# Super-CI metric and soft orbital rotations at extreme occupations

**Question.** For a complete-active-space (CAS) wave function, (a) find the overlaps of the Brillouin states, (b) derive an approximate diagonal orbital Hessian, (c) find its limits as an active occupation tends to 0 or 2, (d) deduce the effect on convergence, and (e) evaluate the results for a model of ethylene with the CH σ orbitals added to the π space.

## Premises

The orbitals are real, orthonormal and finite in number. Indices $i,j$ denote inactive (doubly occupied) orbitals, $t,u,v,w$ active ones, $a,b$ virtual (empty) ones and $p,q,r,s$ any orbital. With spin label $\tau$, the operators $\hat E_{pq}=\sum_\tau c^\dagger_{p\tau}c_{q\tau}$ obey

$$[\hat E_{pq},\hat E_{rs}]=\delta_{qr}\hat E_{ps}-\delta_{ps}\hat E_{rq}.\tag{1}$$

With two-electron integrals in charge-cloud notation, the Hamiltonian is

$$\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,(\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}).$$

The state $|0\rangle$ is a real, normalized eigenvector of $\hat H$ projected on the CAS space, with energy $E_0$. Brackets $\langle\cdots\rangle$ denote expectation values in it. Its active density matrices are

$$D_{tu}=\langle\hat E_{tu}\rangle,\qquad d_{tuvw}=\langle\hat E_{tu}\hat E_{vw}-\delta_{uv}\hat E_{tw}\rangle .$$

The inactive and active Fock matrices are

$$F^I_{pq}=h_{pq}+\sum_i\big[2(pq|ii)-(pi|iq)\big],\qquad F^A_{pq}=\sum_{tu}D_{tu}\big[(pq|tu)-\tfrac12(pt|uq)\big],$$

and their sum is $f=F^I+F^A$. The active diagonal elements of the generalized Fock matrix are

$$F_{tt}=\sum_uD_{tu}F^I_{tu}+\sum_{uvw}d_{tuvw}\,(tu|vw).\tag{2}$$

Rotations within one orbital class leave the CAS space unchanged. We use this freedom to diagonalize the inactive and virtual blocks of $f$, and the remaining variables are the pairs $\mu=pq$ of the types $ai$, $at$ and $ti$.

## (a) Brillouin states and their metric

A rotation through the angle $\theta$ turns $|0\rangle$ into $e^{\theta\hat\kappa}|0\rangle$, where $\hat\kappa=\hat E_{pq}-\hat E_{qp}=-\hat\kappa^\dagger$. The Brillouin state is the first-order change, $|\mu\rangle=\hat\kappa|0\rangle$. An electron can neither be removed from an empty orbital nor added to a full one, so

$$\hat E_{ia}|0\rangle=\hat E_{ta}|0\rangle=\hat E_{it}|0\rangle=0.\tag{3}$$

The three kinds of Brillouin state are therefore

$$|ai\rangle=\hat E_{ai}|0\rangle,\qquad|at\rangle=\hat E_{at}|0\rangle,\qquad|ti\rangle=\hat E_{ti}|0\rangle.$$

Their numbers of inactive holes and virtual electrons are $(1,1)$, $(0,1)$ and $(1,0)$, against $(0,0)$ for $|0\rangle$. States of different kinds are thus orthogonal to each other and to $|0\rangle$.

Within one kind, the overlap is the expectation value of a product of two generators. By (3) the product in reversed order annihilates $|0\rangle$, so the product may be replaced by the commutator (1). With $\langle\hat E_{ij}\rangle=2\delta_{ij}$, $\langle\hat E_{ba}\rangle=0$ and $D_{ut}=D_{tu}$,

$$\begin{aligned}
\langle ai|bj\rangle&=\langle[\hat E_{ia},\hat E_{bj}]\rangle=\delta_{ab}\langle\hat E_{ij}\rangle-\delta_{ij}\langle\hat E_{ba}\rangle=2\,\delta_{ab}\delta_{ij},\\
\langle at|bu\rangle&=\langle[\hat E_{ta},\hat E_{bu}]\rangle=\delta_{ab}\langle\hat E_{tu}\rangle-\delta_{tu}\langle\hat E_{ba}\rangle=\delta_{ab}D_{tu},\\
\langle ti|uj\rangle&=\langle[\hat E_{it},\hat E_{uj}]\rangle=\delta_{tu}\langle\hat E_{ij}\rangle-\delta_{ij}\langle\hat E_{ut}\rangle=\delta_{ij}(2\delta_{tu}-D_{tu}).
\end{aligned}\tag{4}$$

These overlaps form the metric of the super-CI method, which is configuration interaction in the space of $|0\rangle$ and its Brillouin states.

From here on the active orbitals are natural orbitals, $D_{tu}=n_t\delta_{tu}$. The metric is then diagonal, with elements $S_\mu=\langle\mu|\mu\rangle$:

$$\boxed{S_{ai}=2,\qquad S_{at}=n_t,\qquad S_{ti}=2-n_t.}\tag{5}$$

Squared norms are non-negative, so $0\le n_t\le2$. At $n_t=0$ the state $|at\rangle$ is the null vector, and at $n_t=2$ so is $|ti\rangle$. The corresponding rotation then leaves the wave function unchanged.

## (b) Diagonal Hessian

**Derivatives of the energy.** At fixed CI coefficients,

$$E(\theta)=\langle e^{-\theta\hat\kappa}\hat He^{\theta\hat\kappa}\rangle=E_0+\theta\langle[\hat H,\hat\kappa]\rangle+\tfrac12\theta^2\langle[[\hat H,\hat\kappa],\hat\kappa]\rangle+\dots$$

Subtracting $E_0$ from $\hat H$ does not change the commutators. Define the residual $|\rho\rangle=(\hat H-E_0)|0\rangle$ and expand the double commutator as $\hat H\hat\kappa^2-2\hat\kappa\hat H\hat\kappa+\hat\kappa^2\hat H$. Because $\hat\kappa^\dagger=-\hat\kappa$ and all matrix elements are real, the gradient and the curvature are

$$g_\mu=2\langle\rho|\mu\rangle,\qquad K_\mu=2\langle\mu|\hat H-E_0|\mu\rangle+2\langle\rho|\hat\kappa|\mu\rangle.\tag{6}$$

**The approximation.** Within the CAS space, summation over the filled inactive orbitals reduces $\hat H$ to a constant plus

$$\hat H_{\rm act}=\sum_{tu}F^I_{tu}\hat E_{tu}+\tfrac12\sum_{tuvw}(tu|vw)\,(\hat E_{tu}\hat E_{vw}-\delta_{uv}\hat E_{tw}).$$

This operator maps the CAS space into itself, so the premise on $|0\rangle$ gives $\hat H_{\rm act}|0\rangle=E_{\rm act}|0\rangle$. Write $\hat G=\hat H_{\rm act}-E_{\rm act}$. We define the approximate curvature $k_\mu$ by replacing $\hat H$ in $K_\mu$ with the Dyall Hamiltonian

$$\hat H_D=E_0+\hat G+\sum_if_{ii}(\hat E_{ii}-2)+\sum_af_{aa}\hat E_{aa}.$$

Since $\hat H_D|0\rangle=E_0|0\rangle$, its residual vanishes, and

$$k_\mu=2\langle\mu|\hat H_D-E_0|\mu\rangle.$$

A virtual electron contributes $f_{aa}$ to $\hat H_D-E_0$, and an inactive hole contributes $-f_{ii}$. The inactive and virtual operators commute with $\hat G$. On the filled and empty orbitals, $c^\dagger_{i\tau}c_{i\tau'}$ and $c_{a\tau}c^\dagger_{a\tau'}$ each reduce to $\delta_{\tau\tau'}$. Hence

$$\begin{aligned}
k_{ai}&=2\cdot2\,(f_{aa}-f_{ii}),\\
k_{at}&=2n_tf_{aa}+2\sum_\tau\langle c^\dagger_{t\tau}\hat Gc_{t\tau}\rangle,\\
k_{ti}&=-2(2-n_t)f_{ii}+2\sum_\tau\langle c_{t\tau}\hat Gc^\dagger_{t\tau}\rangle.
\end{aligned}\tag{7}$$

**Removal term.** The anticommutation rules and the symmetry $(tu|vw)=(vw|tu)$ give

$$[c_{t\tau},\hat G]=\sum_uF^I_{tu}c_{u\tau}+\sum_{uvw}(tu|vw)\,\hat E_{vw}c_{u\tau}.\tag{8}$$

Multiply from the left by $c^\dagger_{t\tau}$, sum over spin and take the expectation value. Since $\sum_\tau\langle c^\dagger_{t\tau}\hat E_{vw}c_{u\tau}\rangle=d_{tuvw}$, the right side becomes $F_{tt}$ of (2). On the left, $\hat G|0\rangle=0$ removes one term of the commutator, leaving

$$\sum_\tau\langle c^\dagger_{t\tau}\hat Gc_{t\tau}\rangle=-F_{tt}.\tag{9}$$

**Attachment term.** Take the anticommutator of (8) with $c^\dagger_{t\tau}$, using

$$\{\hat E_{vw}c_{u\tau},c^\dagger_{t\tau}\}=\delta_{ut}\hat E_{vw}-\delta_{wt}c^\dagger_{v\tau}c_{u\tau}.$$

The spin-summed expectation value is

$$\sum_\tau\langle\{[c_{t\tau},\hat G],c^\dagger_{t\tau}\}\rangle=2F^I_{tt}+2\sum_{vw}(tt|vw)D_{vw}-\sum_{uv}(tu|vt)D_{vu}=2f_{tt}.$$

The ordering with $c^\dagger_{t\tau}$ on the left gives $F_{tt}$, as just shown. The other ordering gives $\sum_\tau\langle c_{t\tau}\hat Gc^\dagger_{t\tau}\rangle$, because $\langle0|\hat G=0$. Therefore

$$\sum_\tau\langle c_{t\tau}\hat Gc^\dagger_{t\tau}\rangle=2f_{tt}-F_{tt}.\tag{10}$$

**Result.** Inserting (9) and (10) in (7),

$$\boxed{\begin{aligned}
k_{ai}&=4(f_{aa}-f_{ii}),\\
k_{at}&=2n_tf_{aa}-2F_{tt},\\
k_{ti}&=4(f_{tt}-f_{ii})+2n_tf_{ii}-2F_{tt}.
\end{aligned}}\tag{11}$$

## (c) Extreme occupations

The squared norms of the states $c_{t\tau}|0\rangle$ sum over spin to $n_t$, and those of $c^\dagger_{t\tau}|0\rangle$ sum to $2-n_t$. For $0<n_t<2$, divide (9) and (10) by these sums:

$$I_t=-\frac{F_{tt}}{n_t},\qquad A_t=\frac{2f_{tt}-F_{tt}}{2-n_t}.\tag{12}$$

Thus $I_t$ and $A_t$ are the mean energy changes on removing an electron from orbital $t$ and on adding one to it. Each is a weighted mean of expectation values of $\hat G$ in normalized states, so neither exceeds the operator norm $\|\hat G\|$ in magnitude.

In these terms every curvature in (11) factorizes into a metric element and an excitation energy:

$$\boxed{k_\mu=2S_\mu\Delta_\mu,}\qquad\Delta_{ai}=f_{aa}-f_{ii},\quad\Delta_{at}=f_{aa}+I_t,\quad\Delta_{ti}=A_t-f_{ii}.\tag{13}$$

Take the limits with a fixed number of orbitals and bounded integrals, so that all $\Delta_\mu$ stay bounded.

- As $n_t\to0$, $F_{tt}=-n_tI_t\to0$. Then $k_{at}\to0$, while $k_{ti}\to4(f_{tt}-f_{ii})$, the form of $k_{ai}$ with $t$ as a virtual orbital.
- As $n_t\to2$, $F_{tt}=2f_{tt}-(2-n_t)A_t\to2f_{tt}$. Then $k_{ti}\to0$, while $k_{at}\to4(f_{aa}-f_{tt})$, the form of $k_{ai}$ with $t$ as an inactive orbital.

A nearly empty active orbital is therefore soft against rotation into the virtual space, and a nearly full one against rotation into the inactive space.

The curvature of the full Hamiltonian vanishes in the same limits. For each spin, $c^\dagger_{p\tau}c_{q\tau}-c^\dagger_{q\tau}c_{p\tau}$ has eigenvalues $0$ and $\pm\mathrm i$, so $\|\hat\kappa\|\le2$. With $W=\|\hat H-E_0\|$, the residual has norm at most $W$, and the Cauchy–Schwarz inequality applied to (6) gives

$$|g_\mu|\le2W\sqrt{S_\mu},\qquad|K_\mu|\le2WS_\mu+4W\sqrt{S_\mu}.$$

Both bounds tend to zero with $S_\mu$.

## (d) Convergence

Assume a quadratic energy surface with a diagonal Hessian,

$$E=E_{\min}+\tfrac12\sum_\mu k_\mu\theta_\mu^2,$$

where the angles are measured from the minimum and all $\Delta_\mu$ lie between fixed positive bounds. The gradient is $g_\mu=k_\mu\theta_\mu$.

**Uniform step length.** The update $\theta_\mu\to\theta_\mu-\eta g_\mu$ multiplies each angle by $1-\eta k_\mu$. Convergence of all angles requires $0<\eta<2/k_{\max}$, so the stiffest rotation limits the step. Choose $\eta=1/k_{\max}$. The number of steps needed to reduce a softer angle by a factor $\Lambda$ is

$$M_\mu=\frac{\ln\Lambda}{-\ln(1-k_\mu/k_{\max})},\tag{14}$$

rounded up. As $S_\mu\to0$, this behaves as $k_{\max}\ln\Lambda/(2S_\mu\Delta_\mu)$. The number of steps thus diverges as $1/n_t$ for a nearly empty orbital and as $1/(2-n_t)$ for a nearly full one. A stopping test $|g_\mu|<\gamma$ confines the angle to $|\theta_\mu|<\gamma/k_\mu$, a range that diverges in the same way.

**Step scaled by the metric.** The update $\theta_\mu\to\theta_\mu-g_\mu/(2S_\mu\Delta_{\max})$ multiplies each angle by $1-\Delta_\mu/\Delta_{\max}$, by (13). Equation (14) then holds with $\Delta_\mu/\Delta_{\max}$ in place of $k_\mu/k_{\max}$, and the divergence is removed.

**Super-CI step.** Take the trial state $|0\rangle+\sum_\mu x_\mu|\mu\rangle$. Its couplings are $\langle0|\hat H|\mu\rangle=g_\mu/2$. Approximate the Brillouin block of $\hat H-E_0$ by the diagonal elements $k_\mu/2$. The secular equations for the energy shift $\lambda$ are

$$\tfrac12\sum_\mu g_\mu x_\mu=\lambda,\qquad\tfrac12g_\mu+\tfrac12k_\mu x_\mu=\lambda S_\mu x_\mu.$$

For the root that tends to zero with the gradient, $\lambda$ is of second order. To first order, therefore,

$$x_\mu=-\frac{g_\mu}{k_\mu}=-\frac{g_\mu}{2S_\mu\Delta_\mu}.$$

This step contains the inverse metric, and on the assumed surface it equals $-\theta_\mu$, the displacement to the minimum.

## (e) A model of ethylene

**Model.** The active space contains the bonding and antibonding orbitals of the π bond and of four equivalent CH σ bonds, which makes ten electrons in ten orbitals. Each bond is modelled by two equal sites with hopping element $-\beta$, on-site repulsion $U$ and site energy $-U/2$. Different bonds are uncoupled. One inactive orbital of energy $\varepsilon_i$ represents the CC σ bond. There are two virtual orbitals of energy $\varepsilon_a$, one of σ and one of π symmetry. These three orbitals have no coupling to the bonds and no two-electron integrals, so $f_{ii}=\varepsilon_i$ and $f_{aa}=\varepsilon_a$. Rotations that mix σ with π are excluded by imposing reflection symmetry in the molecular plane.

All parameters are assumed, and the results are those of the model: $U$ = 5 eV for every bond, $\beta_\pi$ = 3 eV, $\beta_\sigma$ = 9 eV, $\varepsilon_i$ = −12 eV and $\varepsilon_a$ = 15 eV.

**One bond.** The bonding ($+$) and antibonding ($-$) orbitals have $h_{\pm\pm}=\mp\beta-U/2$. Their Coulomb and exchange integrals all equal $U/2$, and integrals with an odd number of antibonding indices vanish. In the two closed-shell configurations the Hamiltonian is

$$\begin{pmatrix}-2\beta-U/2&U/2\\U/2&2\beta-U/2\end{pmatrix}.$$

Its lower eigenvalue is $-U/2-R$, with $R=\sqrt{4\beta^2+U^2/4}$. The coefficients $C_\pm$ of the eigenvector give

$$n_\pm=2C_\pm^2=1\pm\frac{2\beta}{R},\qquad C_+C_-=-\frac{U}{4R}.$$

The active Fock element is $F^A_{\pm\pm}=(n_++n_-)U/4=U/2$. The nonzero elements of $d$ within the bond are $d_{\pm\pm\pm\pm}=n_\pm$ and $d_{+-+-}=d_{-+-+}=2C_+C_-$. Equations (2) and (12) then yield

$$f_{\pm\pm}=\mp\beta,\qquad F_{\pm\pm}=\mp\beta n_\pm-\frac{U^2}{4R},\qquad I_\pm=R\mp\beta,\qquad A_\pm=R\pm\beta.$$

Take $|0\rangle$ as the product of the five bond ground states and the filled inactive orbital. In this model $\hat H=\hat H_D$, so $K_\mu=k_\mu$ and the full orbital Hessian is $2\langle\mu|\hat H-E_0|\nu\rangle$. The Hamiltonian conserves the occupation of each inactive and virtual orbital, the electron number of each bond and the parity of each bond under exchange of its sites. Any two Brillouin states differ in at least one of these, so the Hessian is diagonal, as part (d) assumes.

**Values.** The occupations are 1.9231 and 0.0769 for π and π\*, and 1.9905 and 0.0095 for σ and σ\*. Equations (5), (11) and (13) give:

| Rotation | $S_\mu$ | $\Delta_\mu$ (eV) | $k_\mu$ (eV) |
|---|---|---|---|
| $i\to a$ | 2 | 27 | 108 |
| $\pi\to a$ | 1.92 | 18.5 | 71.2 |
| $\pi^*\to a$ | 0.0769 | 24.5 | 3.77 |
| $\sigma\to a$ | 1.99 | 24.2 | 96.2 |
| $\sigma^*\to a$ | 0.00951 | 42.2 | 0.802 |
| $i\to\sigma$ | 0.00951 | 39.2 | 0.745 |
| $i\to\sigma^*$ | 1.99 | 21.2 | 84.3 |

The two softest rotations, $i\to\sigma$ and $\sigma^*\to a$, both involve the added CH orbitals. They have the two largest excitation energies in the table, so their softness comes from the metric.

The stiffest rotation is $i\to a$. For a reduction by $\Lambda$ = 1000 with a uniform step length, (14) gives 195 steps for $\pi^*\to a$, the softest rotation of the π space. It gives 927 steps for $\sigma^*\to a$ and 999 steps for $i\to\sigma$, so the slowest CH rotation takes 5.1 times as many steps as the slowest π rotation.

Scaling by the metric replaces the ratio $k_{\max}/k_{\min}$ = 145 by $\Delta_{\max}/\Delta_{\min}$ = 2.28. Every angle of the model is then reduced by the same factor $\Lambda$ within 12 steps.

The repulsion $U$ controls how close the occupations come to 0 and 2, and the figure shows the step counts (14) against it for $\beta_\pi$ = 3 eV, $\beta_\sigma$ = 9 eV, $\varepsilon_i$ = −12 eV, $\varepsilon_a$ = 15 eV and $\Lambda$ = 1000. As $U$ decreases, $n_-=2-n_+\approx U^2/(32\beta^2)$, so with a uniform step length the counts of the three soft rotations grow as $1/U^2$, the two CH rotations lying close together and well above $\pi^*\to a$. With the step scaled by the metric, the count stays nearly constant over the whole range.

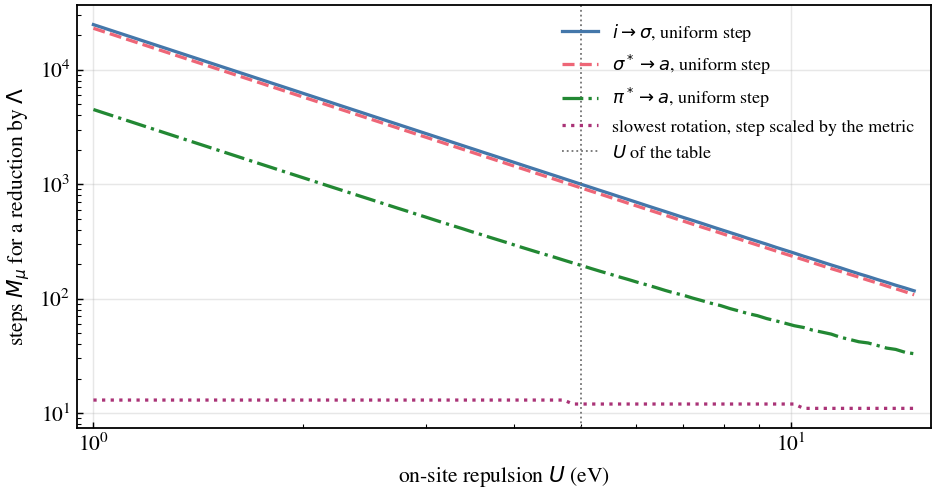

